# Saturation dose beneath a growing boron film

## Problem

Singly charged boron ions fall without collisions through a sheath of 300 V and strike a germanium wafer with 300 eV. From $t=0$ a boron film grows on the wafer at constant net speed $g$, so its thickness is $h=gt$. Find the dose $D(t)$ that comes to rest in the original substrate, and its limit $D_\infty$. Can a target of 6 × 10¹⁴ cm$^{-2}$ be reached?

Use these premises.

- Film and substrate are planar and amorphous. Ions undergo independent collisions, with the same cross sections per atom for energy loss and deflection in both layers. The atomic densities are $n_f$ and $n_s$, and $\kappa=n_f/n_s$.
- The constant flux $F$ counts the ions that come to rest in either layer.
- There is no substrate erosion, recoil mixing or diffusion, and implanted atoms leave the substrate's density and stopping unchanged.
- In the bare substrate the stopping depth $x\ge0$ has a fixed, normalised distribution $p(x)$ with finite mean $R_s$.

The assumed parameters are $n_s=$ 4.4 × 10²² cm$^{-3}$, $n_f=$ 1.1 × 10²³ cm$^{-3}$, $R_s=$ 2 nm at this energy, $F=$ 10¹³ cm$^{-2}$ s$^{-1}$ and $g=$ 0.02 nm/s. All numerical results belong to this model.

## Wrong attempt

**The following attempt is wrong, and so is its answer.**

The fraction of ions that stop deeper than $y$ in the bare substrate is

$$S(y)=\int_y^\infty p(x)\,dx .$$

Since $p\ge0$, the order of integration may be exchanged:

$$\int_0^\infty S(y)\,dy=\int_0^\infty p(x)\int_0^x dy\,dx=R_s . \tag{1}$$

The film has thickness $gt$, so the attempt writes

$$\frac{dD_W}{dt}=F\,S(gt). \tag{W1}$$

Integration with (1) gives

$$D_{W,\infty}=\frac{FR_s}{g}. \tag{W2}$$

This is 1.00 × 10¹⁵ cm$^{-2}$, and the attempt wrongly declares the target reachable.

## The symptom

An ion crossing a slice $dz$ at angle $\theta$ to the normal collides with probability $n\sigma\,dz/|\cos\theta|$, where $\sigma$ is the cross section and $n$ the local density. Density and thickness enter through the product $n\,dz$. Two films with equal numbers of atoms per area must therefore admit equal doses to the substrate.

The film gains $J=n_fg$ atoms per area and time. In terms of $J$, (W2) reads

$$D_{W,\infty}=\frac{FR_s\,n_f}{J}.$$

Double $n_f$ and halve $g$. The film then holds the same number of atoms per area at every instant, yet (W2) rises to 2.00 × 10¹⁵ cm$^{-2}$. This contradicts the collision premise.

## The faulty line

The fault is in **(W1)**. The argument of $S$ is a depth in substrate material, whereas $gt$ is a thickness of film material. Both are lengths, so a dimensional check does not expose the missing conversion. Equation (1) is correct.

## Mended derivation

Measure depth $z$ from the moving surface and define the substrate-equivalent depth

$$x(z)=\frac{1}{n_s}\int_0^z n(z')\,dz' .$$

The collision probability becomes $n_s\sigma\,dx/|\cos\theta|$ in both layers, as in the bare substrate. The stopping point thus has the distribution $p(x)$ in this coordinate. The interface lies at $x=\kappa h$, so (W1) is replaced by

$$\frac{dD}{dt}=F\,S(\kappa gt).$$

With $D(0)=0$ and $y=\kappa gt'$,

$$D(t)=\frac{F}{\kappa g}\int_0^{\kappa gt}S(y)\,dy . \tag{2}$$

Because $S\ge0$, the dose never decreases, and by (1) it approaches

$$\boxed{D_\infty=\frac{FR_s}{\kappa g}=\frac{FR_f}{g}=\frac{F\,n_sR_s}{J}} \tag{3}$$

Here $R_f=R_s/\kappa$ is the mean range in film material. Equation (3) holds for any fixed $p$ with finite mean. At fixed $J$ it is independent of $n_f$, which removes the symptom. For a film with the same stopping per length as the substrate, $\kappa=1$, it reduces to $FR_s/g$.

## Size of the error

Equations (W2) and (3) give $D_{W,\infty}/D_\infty=\kappa$, whatever the shape of $p$. In the model $\kappa=$ 2.50 and $R_f=$ 0.800 nm, so

**$D_\infty=$ 4.00 × 10¹⁴ cm$^{-2}$.**

The wrong answer is too high by 150 % of the correct one.

For finite times assume the profile $p(x)=(4x/R_s^2)\,e^{-2x/R_s}$, which has mean $R_s$. Then $S(y)=(1+2y/R_s)\,e^{-2y/R_s}$, and (2) gives

$$D(t)=D_\infty\left[1-(1+u)e^{-2u}\right],\qquad u=\frac{\kappa gt}{R_s}. \tag{4}$$

The wrong curve $D_W(t)$ follows by setting $\kappa=1$ in both $u$ and $D_\infty$.

| $t$ (s) | $D_W$, wrong (cm$^{-2}$) | $D$, correct (cm$^{-2}$) | $D_W/D$ |
|---|---|---|---|
| 10 | 9.94 × 10¹³ | 9.67 × 10¹³ | 1.03 |
| 60 | 5.18 × 10¹⁴ | 3.50 × 10¹⁴ | 1.48 |
| 300 | 9.90 × 10¹⁴ | 4.00 × 10¹⁴ | 2.48 |

Both curves start as $Ft$, so the initial slope does not reveal the fault.

The plot below shows the dose (4) for $\kappa=$ 2.50 together with the wrong curve $D_W(t)$, both at $g=$ 0.02 nm/s and with the same $F$ and $R_s$. The correct dose levels off sooner, at $D_\infty=$ 4.00 × 10¹⁴ cm$^{-2}$, and stays below the target of 6 × 10¹⁴ cm$^{-2}$. The wrong curve crosses the target on its way to a limit $\kappa$ times as high as $D_\infty$.

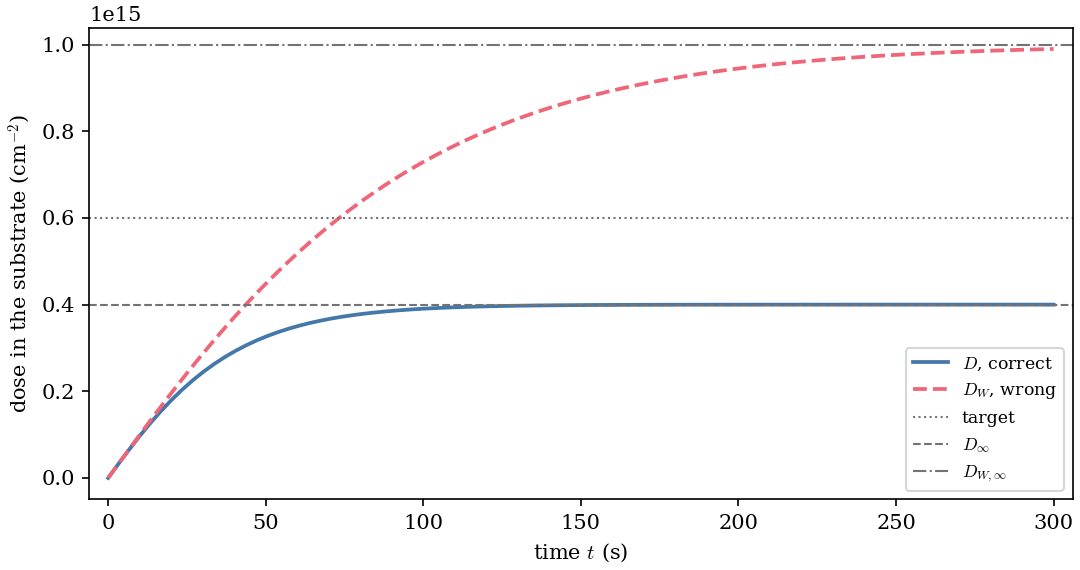

The wrong curve reaches the target at 73.3 s, when (4) gives 3.71 × 10¹⁴ cm$^{-2}$. The target $D_*$ exceeds $D_\infty$, so **no exposure time reaches it** at the stated growth speed. At unchanged $F$, $R_s$ and $\kappa$, reaching it requires $g<FR_s/(\kappa D_*)$, that is, a speed below 0.0133 nm/s.